# Inferring oxide growth and acid dose from cobalt etch cycles

## Model and conventions

One etch cycle on a flat cobalt film has two steps. An oxidation step of duration $t$ thickens the oxide from $y$ to $x$ by the parabolic law

$$x^2=y^2+Kt .$$

A formic acid step of fixed dose then removes oxide up to a thickness $r$. If less than $r$ is present, all of it goes.

- $x_n$ is the oxide thickness in cycle $n$ before removal, and $y_n$ is the thickness left after removal.
- $K$ is the parabolic constant, in nm²/s, as defined by the law above.
- $R$ is the oxide thickness grown per thickness of cobalt consumed.
- The etch per cycle is the cobalt thickness consumed in one cycle, $(x_n-y_{n-1})/R$.

The premises are that $K$, $r$ and $R$ are the same in every cycle and every run, that the acid step consumes no metallic cobalt, and that the oxide stays unchanged between steps. Each run starts from bare cobalt, so $y_0=0$.

## The problem

The readings below are made up for this exercise and rounded as data are. Each run first goes through 40 cycles. The oxide thickness $X$ before removal is then read in the next cycle:

| Oxidation time (s) | $X$ (nm) |
|---|---|
| 20 | 1.62 |
| 40 | 2.58 |
| 60 | 3.61 |
| 80 | 4.59 |

Each $X$ has a standard error of 0.02 nm.

In two runs the cobalt loss over $N=$ 50 further cycles is also read. Both ends of the interval lie just after a removal step.

| Oxidation time (s) | Cobalt loss (nm) |
|---|---|
| 5 | 21.4 |
| 20 | 33.1 |

Each loss has a standard error of 0.3 nm. All errors are independent, and the times and cycle counts are taken as exact.

**Find $K$, $r$ and $R$ with their standard errors.**

## Step 1: the two limits

Write $q=Kt$. One full cycle maps the leftover oxide as

$$y_{n+1}=\max\left(0,\ \sqrt{y_n^2+q}-r\right).$$

**Oxidation-limited, $q\le r^2$.** From bare cobalt the oxide reaches $\sqrt q\le r$, and the acid clears it. Every cycle repeats the first one, so

$$x=\sqrt{Kt},\qquad y=0,\qquad \text{etch per cycle}=\frac{\sqrt{Kt}}{R}.$$

This state is stable. Suppose some oxide $y>0$ is left over from an earlier recipe. Since $\sqrt{y^2+q}\le y+\sqrt q$, the leftover falls by at least $r-\sqrt q$ per cycle until it is gone, if $q<r^2$. At $q=r^2$ it still falls in every cycle, because $\sqrt{y^2+r^2}<y+r$, and it tends to the one fixed point, $y=0$.

**Dose-limited, $q>r^2$.** Now oxide is left after every removal. A settled state has $x=y+r$, and the growth law gives

$$(y+r)^2=y^2+q\quad\Rightarrow\quad 2ry=q-r^2 .$$

Hence

$$y^*=\frac{Kt-r^2}{2r},\qquad x^*=\frac{Kt+r^2}{2r},\qquad \text{etch per cycle}=\frac rR .$$

The two cases combine into

$$\text{settled etch per cycle}=\frac{\min\left(r,\sqrt{Kt}\right)}{R}.$$

They meet at the threshold time $t^*=r^2/K$, where both give $x=r$. The slopes $dx/dt$ also agree there: both equal $K/(2r)$.

## Step 2: how the memory fades

In the dose-limited case the map is $f(y)=\sqrt{y^2+q}-r$, with slope

$$f'(y)=\frac{y}{\sqrt{y^2+q}} .$$

This slope lies between 0 and 1 and rises with $y$. At the fixed point it is

$$\lambda=\frac{y^*}{x^*}=\frac{Kt-r^2}{Kt+r^2}=\frac{t-t^*}{t+t^*}.$$

A run from bare cobalt approaches $y^*$ from below. By the mean value theorem each cycle multiplies the remaining distance by a slope no larger than $\lambda$, so

$$0\le y^*-y_n\le\lambda^n y^* .$$

Since $\lambda$ rises with $t$, the longest oxidation has the slowest bound.

The memory also enters the cobalt loss. In the dose-limited case $x_n=y_n+r$, so the sum of $(x_n-y_{n-1})/R$ over $N$ cycles after cycle $m$ telescopes:

$$M=\frac{Nr+y_{m+N}-y_m}{R}.$$

In a settled run the two leftovers cancel and $M=Nr/R$. A count that begins at bare cobalt has $y_m=0$ and contains an extra loss $y_N/R$. This is the cobalt stored in the oxide that has built up.

The inversion below takes the runs as settled. Step 6 verifies this with the inferred parameters.

## Step 3: which run is in which limit

The formulas for $X$ differ between the limits, so the runs have to be sorted before fitting. The cobalt losses do this without any knowledge of $K$, $r$ or $R$.

1. The loss at 5 s is below the loss at 20 s by far more than the errors. The settled etch per cycle cannot rise further once it is dose-limited, so the 5 s run is oxidation-limited.
2. If the 20 s run were oxidation-limited too, the losses would scale as $\sqrt t$, and their ratio would be 2.00. The measured ratio is 1.55 ± 0.03. The 20 s run is therefore dose-limited.
3. $Kt$ grows with $t$, so the three longer runs are dose-limited as well.

All four readings of $X$ thus belong to the same formula.

## Step 4: a straight line from a parabolic law

The settled thickness before removal is linear in the oxidation time:

$$X=A+Bt,\qquad A=\frac r2,\qquad B=\frac{K}{2r}.$$

Solving for the parameters gives

$$r=2\cdot A,\qquad K=4AB,\qquad t^*=\frac{r^2}{K}=\frac AB .$$

The line crosses $X=0$ at $t=-t^*$, so the threshold can be read from the fit directly.

With equal errors on the $n=4$ readings, least squares gives

$$B=\frac{\sum_i(t_i-\bar t)X_i}{S},\qquad A=\bar X-B\bar t,\qquad S=\sum_i(t_i-\bar t)^2 .$$

The readings yield $B=$ 0.0497 nm/s and $A=$ 0.615 nm. The fitted thicknesses are 1.609, 2.603, 3.597 and 4.591 nm.

The sum of squared residuals, divided by the squared standard error, is $\chi^2=$ 2.0. Four readings and two fitted parameters leave two degrees of freedom. For normal errors $\chi^2$ then has mean 2 and standard deviation 2, so the readings are compatible with a line.

The curves for the two limits touch without crossing at $t^*=$ 12.4 s. They show the oxide thickness before removal against oxidation time, with $K=$ 0.122 nm²/s and $r=$ 1.23 nm from the fit. The settled thickness follows the square root below $t^*$ and the straight line above it, where all four readings lie.

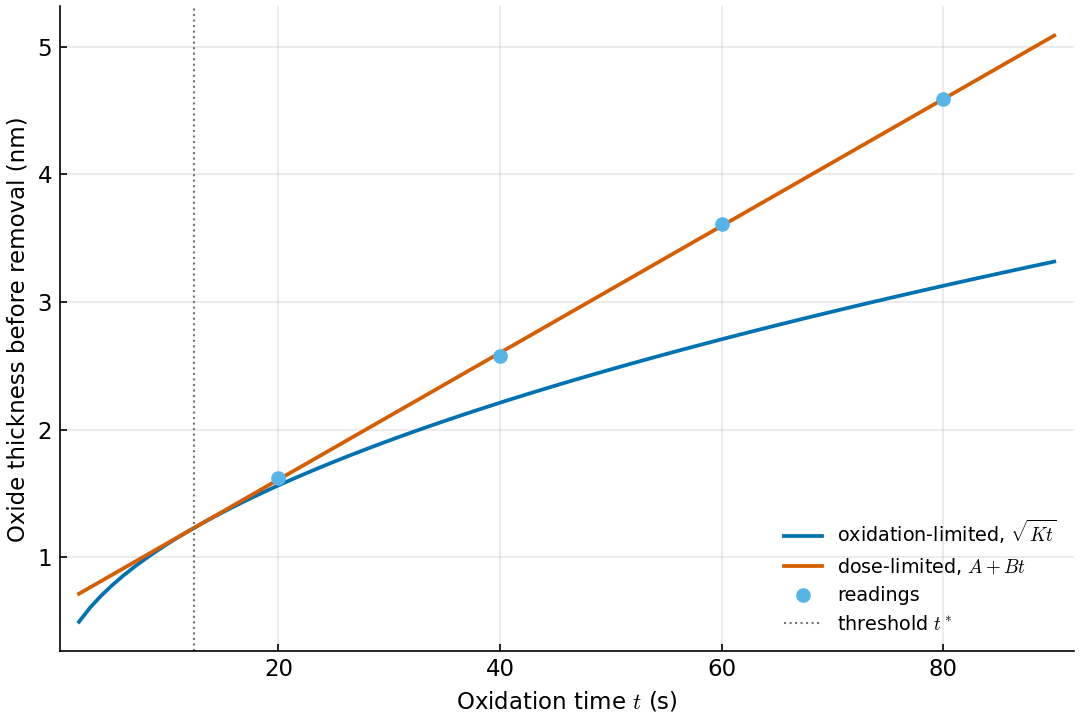

The thickness readings fix $r$ and $K$ but contain no $R$. The dose-limited cobalt loss $M_1$, read at 20 s, supplies it:

$$R=\frac{Nr}{M_1}.$$

## Step 5: how the errors carry through

Let $\sigma$ be the standard error of one $X$. The mean $\bar X$ and the slope $B$ are uncorrelated, because the weights $t_i-\bar t$ sum to zero. It follows that

$$V_B=\frac{\sigma^2}{S},\qquad V_A=\sigma^2\left(\frac1n+\frac{\bar t^2}{S}\right),\qquad C_{AB}=-\frac{\bar t\,\sigma^2}{S}.$$

Here $V$ denotes a variance and $C_{AB}$ the covariance. The covariance is negative: a line that is too steep meets the axis too low.

To first order in the errors,

$$\sigma_r=2\sqrt{V_A},$$

$$\sigma_K=4\sqrt{B^2V_A+A^2V_B+2AB\,C_{AB}},$$

$$\frac{\sigma_{t^*}}{t^*}=\sqrt{\frac{V_A}{A^2}+\frac{V_B}{B^2}-\frac{2}{AB}\,C_{AB}},$$

$$\frac{\sigma_R}{R}=\sqrt{\frac{V_A}{A^2}+\left(\frac{\sigma_M}{M_1}\right)^2}.$$

The covariance enters with opposite signs in $K$ and $t^*$. In the product $AB$ the errors of intercept and slope partly cancel, while in the quotient $A/B$ they reinforce each other. The relative error is 3.2 % for $K$ and 4.8 % for $t^*$.

**Answer**

| Parameter | Value | Standard error |
|---|---|---|
| $r$ (nm) | 1.23 | 0.05 |
| $K$ (nm²/s) | 0.122 | 0.004 |
| $R$ | 1.86 | 0.08 |
| $t^*$ (s) | 12.4 | 0.6 |

These are parameters of the model for the made-up readings.

## Step 6: were the runs settled?

The slowest bound belongs to the 80 s run. Its leftover oxide is $y^*=B(t-t^*)=$ 3.36 nm, and its factor is $\lambda=$ 0.73. After 40 cycles the distance from the settled state is at most 1.3 × 10⁻⁵ nm. This is less than a hundredth of the reading error, so the settled formulas apply to all four thicknesses and to the dose-limited loss. The oxidation-limited run repeats its first cycle and needs no settling.

The first cycles matter if they are counted. For the 80 s run, a loss measured over 50 cycles from bare cobalt would contain an extra 1.8 nm, more than five times the standard error of a loss reading. Dividing that loss by $N$ would overstate the settled etch per cycle.

## Step 7: a test for a thickness offset

Independent errors are one kind of error. Suppose instead that every $X$ reads too high by the same $\delta$. The slope $B$ is unchanged and $A$ rises by $\delta$. The inferred parameters then shift by

$$\Delta r=2\delta,\qquad \Delta K=4\delta B,\qquad \Delta t^*=\frac{\delta}{B},\qquad \Delta R=\frac{2\delta N}{M_1}.$$

Taking more readings of $X$ does not reduce these shifts, and $\chi^2$ does not reveal them, because a shifted line is still a line.

The oxidation-limited loss $M_s$, read at $t_s=$ 5 s, does reveal them. The two limits give

$$\frac{M_s}{M_1}=\frac{\sqrt{Kt_s}}{r}=\sqrt{\frac{t_s}{t^*}}\quad\Rightarrow\quad t^*_M=t_s\left(\frac{M_1}{M_s}\right)^2 .$$

This estimate of the threshold uses no oxide thickness. Its error is

$$\frac{\sigma_{t^*_M}}{t^*_M}=2\sqrt{\left(\frac{\sigma_M}{M_1}\right)^2+\left(\frac{\sigma_M}{M_s}\right)^2}.$$

The losses give $t^*_M=$ 12.0 ± 0.4 s, against 12.4 ± 0.6 s from the line. The two agree within their combined standard error.

The offset itself follows from $A-\delta=Bt^*_M$:

$$\delta=A-Bt^*_M,\qquad \sigma_\delta^2=V_A+(t^*_M)^2\,V_B-2t^*_M C_{AB}+B^2\sigma_{t^*_M}^2 .$$

The result is $\delta=$ 0.020 ± 0.036 nm, which is compatible with zero.

The same idea gives all three parameters without the intercept:

$$r=2Bt^*_M,\qquad K=4B^2t^*_M,\qquad R=\frac{2t_sNBM_1}{M_s^2}.$$

| Parameter | From the intercept | Free of offset |
|---|---|---|
| $r$ (nm) | 1.23 ± 0.05 | 1.19 ± 0.04 |
| $K$ (nm²/s) | 0.122 ± 0.004 | 0.118 ± 0.004 |
| $R$ | 1.86 ± 0.08 | 1.80 ± 0.06 |

The columns share the slope $B$ and the loss $M_1$, so they are not independent and must not be averaged as if they were. For $r$ and $R$ the offset-free route has the smaller standard error with these readings. The intercept is an extrapolation from 20 s back to zero, and the short run replaces that extrapolation by a measurement below the threshold.

## Using the parameters: a larger acid dose

At 20 s the acid leaves oxide behind. Which $r$ would clear it, if a larger dose changes neither $K$ nor $R$? The condition is $r\ge\sqrt{Kt}$, so the required value is 1.56 ± 0.02 nm. The run becomes oxidation-limited, and its etch per cycle rises from $M_1/N=$ 0.66 nm to

$$E=\frac{\sqrt{Kt}}{R}=\frac{M_1}{N}\sqrt{\frac{t}{t^*}},$$

which is 0.84 nm.

The error of $E$ needs care. $K$ and $R$ both contain the intercept $A$, so their errors are correlated. The second form of $E$ is built from the independent quantities $M_1$ and $t^*$:

$$\frac{\sigma_E}{E}=\sqrt{\left(\frac{\sigma_M}{M_1}\right)^2+\frac{1}{4}\left(\frac{\sigma_{t^*}}{t^*}\right)^2}.$$

This gives a standard error of 0.022 nm. Combining the tabulated errors of $K$ and $R$ as if they were independent would give 0.037 nm. When parameters from one fit enter a prediction together, write the prediction in terms of the readings or carry the covariance along.